\section*{Solution: length fluctuations of droplet-fed nanowires}

\textbf{Model.} A hemispherical droplet of radius $R$ covers the top of a wire of the same radius. Solute arrives at a constant rate, sufficient for $r$ monolayers per unit time. Each nucleation completes one monolayer at once and removes its atoms from the droplet. The nucleation rate is proportional to the number of solute atoms in the droplet. With $k$ monolayers grown since $t=0$, it is
\begin{equation}
w_k(t)=r[1-\epsilon(k-rt)],\qquad k(0)=0,
\end{equation}
where $\epsilon<1$ is the ratio of the atoms in one monolayer to the solute atoms in the droplet at $t=0$. Each nucleation lowers the rate by $\epsilon r$, which is antibunching. The weight of states with $\epsilon(k-rt)>1$, which would need a negative solute content, is neglected.

\subsection*{Wrong attempt (no marks for the result)}
Averaging the rate gives $d\langle k\rangle/dt=r[1-\epsilon(\langle k\rangle-rt)]$, hence $\langle k\rangle=rt$. A deviation from the mean relaxes at the rate $\epsilon r$, and random nucleation adds variance at the rate $r$. Therefore
\begin{equation}
\frac{dV}{dt}=r-\epsilon rV,\qquad
V_{\rm wrong}=\frac{1-e^{-\epsilon rt}}{\epsilon}.
\end{equation}

\subsection*{Symptom (2 marks)}
To second order in $t$, at most two monolayers contribute. From $w_0=r(1+\epsilon rt)$ and $w_1(0)=r(1-\epsilon)$,
\begin{equation}
P_0=e^{-rt-\epsilon(rt)^2/2},\quad
P_2\simeq\tfrac12(1-\epsilon)(rt)^2,\quad
P_1\simeq 1-P_0-P_2\simeq rt-(1-\epsilon)(rt)^2 .
\end{equation}
Direct counting then gives
\begin{equation}
V=P_1+4P_2-(P_1+2P_2)^2\simeq rt-\epsilon(rt)^2,
\end{equation}
whereas $V_{\rm wrong}\simeq rt-\tfrac12\epsilon(rt)^2$.

\subsection*{Faulty line (1 mark)}
The fault is $dV/dt=r-\epsilon rV$. The rate $\epsilon r$ belongs to the mean deviation. The variance contains the square of the deviation, and its relaxation rate is $2\epsilon r$.

\subsection*{Mended derivation (4 marks)}
Let $u=k-rt$, so that $\langle u\rangle=0$ and $V=\langle u^2\rangle$. A nucleation changes $u^2$ by $2u+1$. Between nucleations $u^2$ changes at the rate $-2ru$, which averages to zero. Thus
\begin{equation}
\frac{dV}{dt}=\langle(2u+1)\,r(1-\epsilon u)\rangle=r-2\epsilon rV .
\end{equation}
With $V(0)=0$,
\begin{equation}
V=\frac{1-e^{-2\epsilon rt}}{2\epsilon}.
\end{equation}
This tends to $rt$ for $\epsilon\to0$, the Poisson value, and to $1/(2\epsilon)$ for $t\to\infty$ at fixed $\epsilon>0$.

\subsection*{Size of the error (3 marks)}
Let $a$ be the monolayer height and $q$ the ratio of the solute-atom density in the solid to that in the droplet at $t=0$. Then
\begin{equation}
\epsilon=\frac{q\,\pi R^2a}{\frac23\pi R^3}=\frac{3qa}{2R},\qquad
\frac{V_{\rm wrong}}{V}-1=\tanh\frac{\epsilon rt}{2}.
\end{equation}
Both model droplets have the assumed values $a=0.3$ nm and $q=2$. They grow at $r=1$ monolayer per second for $t=100$ s. The standard deviation of the length is $\sigma=a\sqrt V$.

\begin{center}
\begin{tabular}{lcc}
$R$ (nm) & 10 & 100\\
\hline
$\epsilon$ & 0.0900 & 0.00900\\
$V$, correct & 5.56 & 46.4\\
$V_{\rm wrong}$ & 11.1 & 65.9\\
Excess in $V$ (percent) & 100 & 42.2\\
$\sigma$, correct (nm) & 0.707 & 2.04\\
$\sigma$, wrong (nm) & 1.00 & 2.44
\end{tabular}
\end{center}

The Poisson variance would be 100 for both. The smaller droplet has the smaller variance and the larger relative error, because its $\epsilon$ is larger. As $t\to\infty$, the slip doubles the variance for either radius.

For each radius the correct and wrong variances start close together near the Poisson line $rt$, then separate and level off a factor of two apart. They are plotted against the growth time for $R=10$ nm and $R=100$ nm, with $a=0.3$ nm, $q=2$ and $r=1$ monolayer per second held fixed. The smaller droplet leaves the Poisson line earlier and reaches the lower plateau.

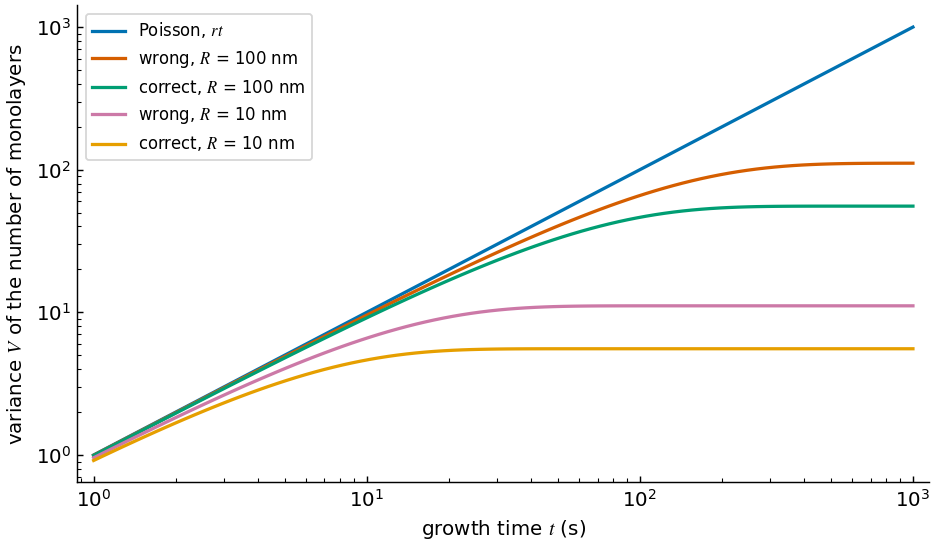

